\section*{The Jackson--Mudholkar limit for the residual statistic}

\subsection*{Premises and conventions}

For each run, a process tool delivers a vector $\mathbf d$ of $n$ dimensionless readings, measured from their in-control means. A principal component model retains the $n-m$ orthonormal eigenvectors of the covariance matrix $\Sigma$ that have the largest eigenvalues. It discards the other $m$ eigenvectors $\mathbf e_1,\dots,\mathbf e_m$, whose eigenvalues are $\lambda_1,\dots,\lambda_m$. The residual is the part of $\mathbf d$ orthogonal to the retained eigenvectors, and the residual statistic $Q$ is its squared length. An alarm is raised when $Q$ exceeds a limit. Two premises are used.

\begin{enumerate}
\item[(P1)] In control, $\mathbf d$ is multivariate normal with mean zero and known covariance matrix $\Sigma$.
\item[(P2)] The discarded eigenvalues lie in a fixed interval $[a,b]$ with $a>0$. Order symbols refer to $m\to\infty$ with $a$, $b$ and the nominal false-alarm probability $\alpha$ fixed, and with the power $h$ introduced below confined to a bounded interval.
\end{enumerate}

The standard normal distribution function and density are $\Phi$ and $\phi$, and $c$ is defined by $\Phi(c)=1-\alpha$ with $0<\alpha<1$. The skewness, written $\operatorname{sk}$, is the third central moment divided by the variance to the power $3/2$. The power sums of the discarded eigenvalues, and two ratios formed from them, are
\begin{equation}\label{eq:sums}
t_k=\sum_{i=1}^{m}\lambda_i^k,\qquad v=\frac{2t_2}{t_1^2},\qquad w=\frac{8t_3}{t_1^3}.
\end{equation}
With $X=Q/t_1$, the transformed statistics are
\begin{equation}\label{eq:transform}
Y_h=X^h,\qquad W_h=g_h(X),\qquad g_h(x)=\int_1^x y^{h-1}\,dy .
\end{equation}
Thus $W_h=(Y_h-1)/h$ for $h\neq0$, and $W_0=\ln X$. The function $g_h$ is increasing for every real $h$, whereas $x^h$ decreases when $h$ is negative.

\subsection*{Statement}

\textbf{The power.} Under (P1) and (P2), $v$ is of order $1/m$ and
\begin{equation}\label{eq:skew}
\operatorname{sk}W_h=3\sqrt v\,(h-h_0)+O(m^{-3/2}),
\end{equation}
where
\begin{equation}\label{eq:h0}
h_0=1-\frac{2t_1t_3}{3t_2^2}.
\end{equation}
The choice $h=h_0$ removes the skewness of order $m^{-1/2}$. This power satisfies $h_0\le 1/3$ and can be negative.

\textbf{The distribution.} For $h_0\ne0$, the variable $(Q/t_1)^{h_0}$ is asymptotically normal. Its mean and variance are, up to terms $O(m^{-2})$,
\begin{equation}\label{eq:moments}
\mu=1+\frac{t_2h_0(h_0-1)}{t_1^2},\qquad \sigma^2=\frac{2t_2h_0^2}{t_1^2}.
\end{equation}

\textbf{The limit.} The Jackson--Mudholkar limit is
\begin{equation}\label{eq:limit}
Q_\alpha=t_1\left[1+\frac{c\,h_0\sqrt{2t_2}}{t_1}+\frac{t_2h_0(h_0-1)}{t_1^2}\right]^{1/h_0}.
\end{equation}
It is defined when the bracket is positive, which is the case for large $m$. The factor $h_0$ that multiplies $c$ keeps its sign. For $h_0=0$ the limit is $Q_\alpha=t_1\exp(c\sqrt v-v/2)$. In either case the false-alarm probability is
\begin{equation}\label{eq:rate}
\Pr(Q>Q_\alpha)=\alpha+O(m^{-1}).
\end{equation}

\subsection*{Derivation}

\subsubsection*{1. The residual as a weighted sum of squares}

The eigenvectors form an orthonormal basis, so the residual is $\sum_i(\mathbf e_i^{T}\mathbf d)\,\mathbf e_i$, summed over the discarded directions. Put $z_i=\mathbf e_i^{T}\mathbf d/\sqrt{\lambda_i}$. By (P1) the $z_i$ are jointly normal with mean zero, and their covariances are
\begin{equation}
\mathrm E[z_iz_j]=\frac{\mathbf e_i^{T}\Sigma\,\mathbf e_j}{\sqrt{\lambda_i\lambda_j}}=\delta_{ij}.
\end{equation}
Jointly normal variables that are uncorrelated are independent. The squared length of the residual is therefore
\begin{equation}\label{eq:Q}
Q=\sum_{i=1}^m\lambda_iz_i^2,
\end{equation}
with independent standard normal $z_i$.

\subsubsection*{2. Cumulants}

For $s<1/(2\lambda)$, a Gaussian integral gives $\mathrm E[e^{s\lambda z^2}]=(1-2\lambda s)^{-1/2}$. By independence, the moment generating function of $Q$ is the product of $m$ such factors. Taking its logarithm and expanding each term for $|s|<1/(2b)$ gives
\begin{equation}\label{eq:cgf}
\ln\mathrm E[e^{sQ}]=-\frac12\sum_{i=1}^m\ln(1-2\lambda_is)=\sum_{k=1}^\infty\frac{2^{k-1}t_k}{k}\,s^k .
\end{equation}
The $k$th cumulant is $k!$ times the coefficient of $s^k$, namely $2^{k-1}(k-1)!\,t_k$. In particular $Q$ has mean $t_1$, variance $2t_2$ and third central moment $8t_3$.

The relative deviation $u=X-1$ has mean zero. A shift leaves the cumulants of order two and higher unchanged, and division by $t_1$ divides the $k$th cumulant by $t_1^k$. The cumulants of $u$ are therefore
\begin{equation}\label{eq:kappa}
\kappa_k=2^{k-1}(k-1)!\,\frac{t_k}{t_1^k}\qquad(k\ge2),
\end{equation}
so that $\kappa_2=v$ and $\kappa_3=w$.

\subsubsection*{3. Orders of the moments}

By (P2), $ma^k\le t_k\le mb^k$, and hence $\kappa_k=O(m^{1-k})$. The variance is bounded on both sides. The Cauchy--Schwarz inequality gives $t_1^2\le mt_2$, while $t_2\le bt_1$ and $t_1\ge ma$, so
\begin{equation}\label{eq:vbounds}
\frac2m\le v\le\frac{2b}{am}.
\end{equation}

The moment $\mathrm E[u^j]$ is a sum over the partitions of $j$ objects into blocks, each block of size $k$ contributing a factor $\kappa_k$. Blocks of size one contribute zero because $u$ has mean zero. A partition with $p$ blocks contributes a term $O(m^{p-j})$, and $p\le j/2$ when each block has at least two members. It follows that
\begin{equation}\label{eq:umoments}
\begin{aligned}
\mathrm E[u^2]&=v, & \mathrm E[u^3]&=w=O(m^{-2}),\\
\mathrm E[u^4]&=3v^2+\kappa_4=3v^2+O(m^{-3}), & \mathrm E[u^5]&=10vw+\kappa_5=O(m^{-3}),
\end{aligned}
\end{equation}
and that $\mathrm E[u^{12}]=O(m^{-6})$. The third and fourth moments enter at the same order, $m^{-2}$, so both have to be kept in a calculation of skewness.

Powers of $X$ also need a bound. The sum $\chi_m^2=\sum_i z_i^2$ is a chi-square variable with $m$ degrees of freedom, and \eqref{eq:Q} places $X$ between $(a/b)\chi_m^2/m$ and $(b/a)\chi_m^2/m$. For a fixed real $\beta$ and $m>-2\beta$, integration over the chi-square density gives
\begin{equation}\label{eq:chi}
\mathrm E\left[\left(\frac{\chi_m^2}{m}\right)^{\beta}\right]=\left(\frac2m\right)^{\beta}\frac{\Gamma(m/2+\beta)}{\Gamma(m/2)},
\end{equation}
which tends to $1$ by Stirling's formula. Every fixed power of $X$, positive or negative, thus has an expectation that stays bounded as $m\to\infty$.

\subsubsection*{4. Expectation of a smooth function}

Let $f$ be six times continuously differentiable for $x>0$, with $|f^{(6)}(x)|\le C(x^\beta+x^{-\beta})$ for some positive constants $C$ and $\beta$. Taylor's theorem with the Lagrange remainder gives
\begin{equation}
f(X)=\sum_{j=0}^5 f_ju^j+\frac{f^{(6)}(\xi)}{6!}\,u^6,\qquad f_j=\frac{f^{(j)}(1)}{j!},
\end{equation}
where $\xi$ lies between $1$ and $X$. The function $x^\beta+x^{-\beta}$ grows as $x$ moves away from $1$ in either direction, so its value at $\xi$ does not exceed its value at $X$. By the Cauchy--Schwarz inequality and step 3, the expected magnitude of the remainder is at most
\begin{equation}
\frac{C}{6!}\,\Big(\mathrm E[u^{12}]\Big)^{1/2}\Big(\mathrm E\big[(X^\beta+X^{-\beta})^2\big]\Big)^{1/2}=O(m^{-3}).
\end{equation}
Inserting the moments \eqref{eq:umoments} into the polynomial part yields
\begin{equation}\label{eq:lemma}
\mathrm E[f(X)]=f_0+f_2\,v+f_3\,w+3f_4\,v^2+O(m^{-3}).
\end{equation}

This formula applies to $g_h$, $g_h^2$ and $g_h^3$. Indeed, \eqref{eq:transform} gives $|g_h(x)|\le|x-1|\max(1,x^{h-1})$, and each derivative of $g_h$ is a power of $x$ times a polynomial in $h$. By the product rule, the sixth derivatives of all three functions obey the required bound. One pair $C,\beta$ serves for all $h$ in a bounded interval, so the error terms below are uniform in $h$.

\subsubsection*{5. Mean, variance and skewness of the transform}

The Taylor expansions about $x=1$ begin
\begin{equation}\label{eq:series}
\begin{aligned}
g_h(1+u)&=u+\tfrac12(h-1)u^2+O(u^3),\\
g_h(1+u)^2&=u^2+O(u^3),\\
g_h(1+u)^3&=u^3+\tfrac32(h-1)u^4+O(u^5).
\end{aligned}
\end{equation}
Both $w$ and $v^2$ are $O(m^{-2})$. Applying \eqref{eq:lemma} to the three functions therefore gives
\begin{equation}\label{eq:raw}
\begin{aligned}
\mathrm E[W_h]&=\tfrac12(h-1)v+O(m^{-2}),\\
\mathrm E[W_h^2]&=v+O(m^{-2}),\\
\mathrm E[W_h^3]&=w+\tfrac92(h-1)v^2+O(m^{-3}).
\end{aligned}
\end{equation}
The square of the mean is $O(m^{-2})$, so the variance of $W_h$ is $v+O(m^{-2})$. Since $Y_h=1+hW_h$,
\begin{equation}\label{eq:Ymoments}
\mathrm E[Y_h]=1+\tfrac12h(h-1)v+O(m^{-2}),\qquad \operatorname{Var}Y_h=h^2v+O(m^{-2}).
\end{equation}

The third central moment of $W_h$ is $\mathrm E[W_h^3]-3\,\mathrm E[W_h]\,\mathrm E[W_h^2]+2(\mathrm E[W_h])^3$. Its second term equals $-\tfrac32(h-1)v^2+O(m^{-3})$, and its last term is $O(m^{-3})$. Hence
\begin{equation}\label{eq:third}
\mathrm E\big[(W_h-\mathrm E[W_h])^3\big]=w+3(h-1)v^2+O(m^{-3}).
\end{equation}
The term $w$ is the third moment that $X$ already has, and the term $3(h-1)v^2$ comes from the curvature of the transformation. They cancel when $h$ equals
\begin{equation}\label{eq:cancel}
1-\frac{w}{3v^2}=1-\frac{8t_3}{t_1^3}\cdot\frac{t_1^4}{12t_2^2}=1-\frac{2t_1t_3}{3t_2^2}=h_0 .
\end{equation}
The right side of \eqref{eq:third} can now be written as $3v^2(h-h_0)+O(m^{-3})$. By \eqref{eq:vbounds}, the variance to the power $3/2$ is $v^{3/2}[1+O(m^{-1})]$. Division gives \eqref{eq:skew}. The skewness of $Y_h$ is that of $W_h$ for positive $h$ and its opposite for negative $h$, so its leading term vanishes at the same power.

\subsubsection*{6. Range of the power}

The Cauchy--Schwarz inequality, applied to the numbers $\lambda_i^{1/2}$ and $\lambda_i^{3/2}$, gives $t_2^2\le t_1t_3$. In the other direction, $t_3\le bt_2$ and $t_1\le t_2/a$. Therefore
\begin{equation}\label{eq:range}
1-\frac{2b}{3a}\le h_0\le\frac13 .
\end{equation}
The power $h_0$ stays in a bounded interval as $m$ grows, and it may be substituted into the uniform estimates of step 5. Setting $h=h_0$ and $v=2t_2/t_1^2$ in \eqref{eq:Ymoments} gives \eqref{eq:moments}.

For equal eigenvalues, $t_1t_3=t_2^2$ and $h_0=1/3$. Then $\mu=1-2/(9m)$ and $\sigma^2=2/(9m)$, which is the Wilson--Hilferty cube-root transformation of a chi-square variable. A spectrum with one eigenvalue $4\lambda$ for every sixteen eigenvalues $\lambda$ has $t_1t_3/t_2^2=25/16$ and $h_0=-1/24$, so negative powers do occur.

\subsubsection*{7. Normality and the control limit}

Standardise $W_h$ with its leading mean and variance:
\begin{equation}\label{eq:Z}
Z_h=\frac{W_h-\tfrac12(h-1)v}{\sqrt v}.
\end{equation}
Because $g_h$ is increasing, the event $Z_h>c$ is the event $Q>q_h$, where
\begin{equation}\label{eq:qh}
q_h=t_1(1+h\eta)^{1/h},\qquad \eta=c\sqrt v+\tfrac12(h-1)v .
\end{equation}
Here $\eta=O(m^{-1/2})$, so $1+h\eta$ is positive for large $m$. For $h=0$ the inverse of the logarithm gives $q_0=t_1e^{\eta}$. At $h=h_0$ these expressions are the limit $Q_\alpha$ of the statement.

To find the probability of this event, expand $(1+h\eta)^{1/h}=1+\eta+\tfrac12(1-h)\eta^2+O(\eta^3)$ and use $\eta^2=c^2v+O(m^{-3/2})$. The limit then lies above the mean of $Q$ by a number of standard deviations equal to
\begin{equation}\label{eq:yh}
y_h=\frac{q_h/t_1-1}{\sqrt v}=c+\tfrac12(1-h)(c^2-1)\sqrt v+O(m^{-1}).
\end{equation}

The terms of the sum \eqref{eq:Q} are independent. Their variances are at least $2a^2$, and their moments of each order are bounded uniformly. Their characteristic functions, with argument $\tau$, have modulus at most $(1+4a^2\tau^2)^{-1/4}$, so Cram\'er's condition holds uniformly. Under these conditions the Edgeworth expansion holds uniformly in $y$:
\begin{equation}\label{eq:edgeworth}
\Pr\left(\frac{u}{\sqrt v}>y\right)=1-\Phi(y)+\frac{\gamma}{6}(y^2-1)\phi(y)+O(m^{-1}).
\end{equation}
Here $\gamma=w/v^{3/2}$ is the skewness of $Q$, which by \eqref{eq:cancel} equals $3(1-h_0)\sqrt v$.

Put $y=y_h$. Since $y_h-c=O(m^{-1/2})$, the first two terms give $\alpha-\phi(c)(y_h-c)+O(m^{-1})$. In the term containing $\gamma$, replacing $y_h$ by $c$ makes a change of $O(m^{-1})$, and leaves $\tfrac12(1-h_0)(c^2-1)\phi(c)\sqrt v$. Adding these contributions with the help of \eqref{eq:yh} gives
\begin{equation}\label{eq:tail}
\Pr(Q>q_h)=\alpha+\tfrac12(h-h_0)(c^2-1)\,\phi(c)\sqrt v+O(m^{-1}).
\end{equation}
At $h=h_0$ the term of order $m^{-1/2}$ vanishes for every $\alpha$, which proves \eqref{eq:rate}.

As $\alpha$ runs over $(0,1)$, $c$ takes every real value. Thus $\Pr(Z_{h_0}\le c)=\Phi(c)+O(m^{-1})$ for each fixed $c$. For $h_0\neq0$, the variable $(Y_{h_0}-\mu)/\sigma$ with $\sigma>0$ equals $Z_{h_0}$ or $-Z_{h_0}$ according to the sign of $h_0$. The normal law is symmetric, so the asymptotic normality of $(Q/t_1)^{h_0}$ follows in both cases.

For negative $h_0$, large values of $Q$ correspond to the lower tail of $Y_{h_0}$. Writing $|h_0|$ in the term of \eqref{eq:limit} that contains $c$ would then amount to replacing $c$ by $-c$. The resulting limit would be exceeded in control with probability $1-\alpha+O(m^{-1})$.

\subsection*{Illustration: RF harmonic residuals in a chlorine metal etcher}

Consider a model of a chlorine metal etcher whose RF sensor reports, for each wafer, the voltage and current amplitudes of six harmonics. The twelve readings are centred and scaled to be dimensionless, and are assumed to satisfy (P1). Four components are retained, so $m=8$. The discarded eigenvalues are assumed to form four equal pairs, with the values $\ell_1=0.4$, $\ell_2=0.2$, $\ell_3=0.1$ and $\ell_4=0.05$. All results below belong to this model. The nominal false-alarm probability is $\alpha=0.01$, for which $c=2.326$.

The power sums are $t_1=1.50$, $t_2=0.425$ and $t_3=0.14625$, and $v=0.3778$. Equations \eqref{eq:h0}, \eqref{eq:moments} and \eqref{eq:limit} give
\begin{equation}
h_0=0.1903,\qquad \mu=0.9709,\qquad \sigma^2=0.0137,\qquad Q_\alpha=4.705.
\end{equation}

The pairing allows a comparison with the distribution of $Q$ in closed form. By \eqref{eq:cgf}, each pair contributes a factor $(1-2\ell_js)^{-1}$ to the moment generating function. Partial fractions give
\begin{equation}
\prod_{j=1}^4\frac1{1-2\ell_js}=\sum_{j=1}^4\frac{A_j}{1-2\ell_js},\qquad A_j=\prod_{i\ne j}\frac{\ell_j}{\ell_j-\ell_i}.
\end{equation}
Each fraction $(1-2\ell_js)^{-1}$ is the generating function of an exponential density with mean $2\ell_j$, so the density of $Q$ is the sum of these densities with coefficients $A_j$. Integrating term by term gives, for $q\ge0$ and $\beta>-1$,
\begin{equation}\label{eq:closed}
\Pr(Q>q)=\sum_{j=1}^4A_je^{-q/(2\ell_j)},\qquad \mathrm E[X^\beta]=\Gamma(1+\beta)\sum_{j=1}^4A_j\left(\frac{2\ell_j}{t_1}\right)^{\beta}.
\end{equation}
With $\beta=h_0$ and $2h_0$, the second formula gives a mean of 0.9726 and a variance of 0.0130 for $Y_{h_0}$, to be compared with $\mu$ and $\sigma^2$ above.

The table compares three powers: no transformation, the cube root, and $h_0$. The leading skewness is the first term of \eqref{eq:skew}, and the limit $q_h$ comes from \eqref{eq:qh}. The model's skewness and false-alarm probability come from \eqref{eq:closed}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Power $h$ & Leading skewness & Model skewness & Limit $q_h$ & False alarms (\%)\\
\hline
$1$ & 1.4930 & 1.4930 & 3.645 & 3.17\\
$1/3$ & 0.2637 & 0.2574 & 4.429 & 1.20\\
$h_0$ & 0 & -0.0005 & 4.705 & 0.849\\
\hline
\end{tabular}
\end{center}

Of the three powers, $h_0$ gives the skewness of smallest magnitude and the false-alarm probability closest to $\alpha$. Without transformation, false alarms are 3.2 times as frequent as intended. Solving $\Pr(Q>q)=\alpha$ with \eqref{eq:closed} gives $q=4.573$, and the Jackson--Mudholkar limit lies 2.9\% above this value.

Step 7 found that, to order $m^{-1/2}$, the false-alarm probability $\Pr(Q>q_h)$ is linear in $h$ and equals $\alpha$ at $h_0$. The figure compares this line, from \eqref{eq:tail}, with the closed form \eqref{eq:closed} for the model's eigenvalues and $\alpha=0.01$. Both rise with $h$, but with only $m=8$ discarded directions the remainder is visible: the closed form gives 0.849\% at $h_0$ and reaches $\alpha$ between $h_0$ and $1/3$.

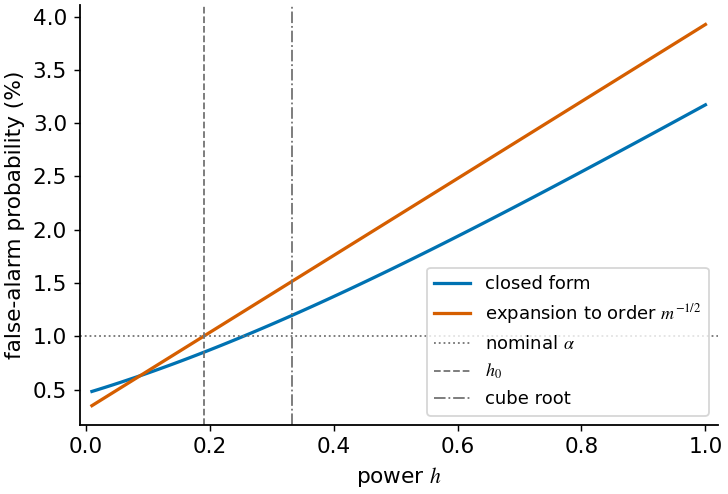

Finally, let a wafer give the reading $Q=4.0$. Its score from \eqref{eq:Z} is $Z_{h_0}=2.00$, with a normal upper-tail probability of 2.26\%. The tail probability from \eqref{eq:closed} is 2.04\%. Both exceed $\alpha$. The wafer would trigger the untransformed limit, but it lies below $Q_\alpha$ and raises no alarm there.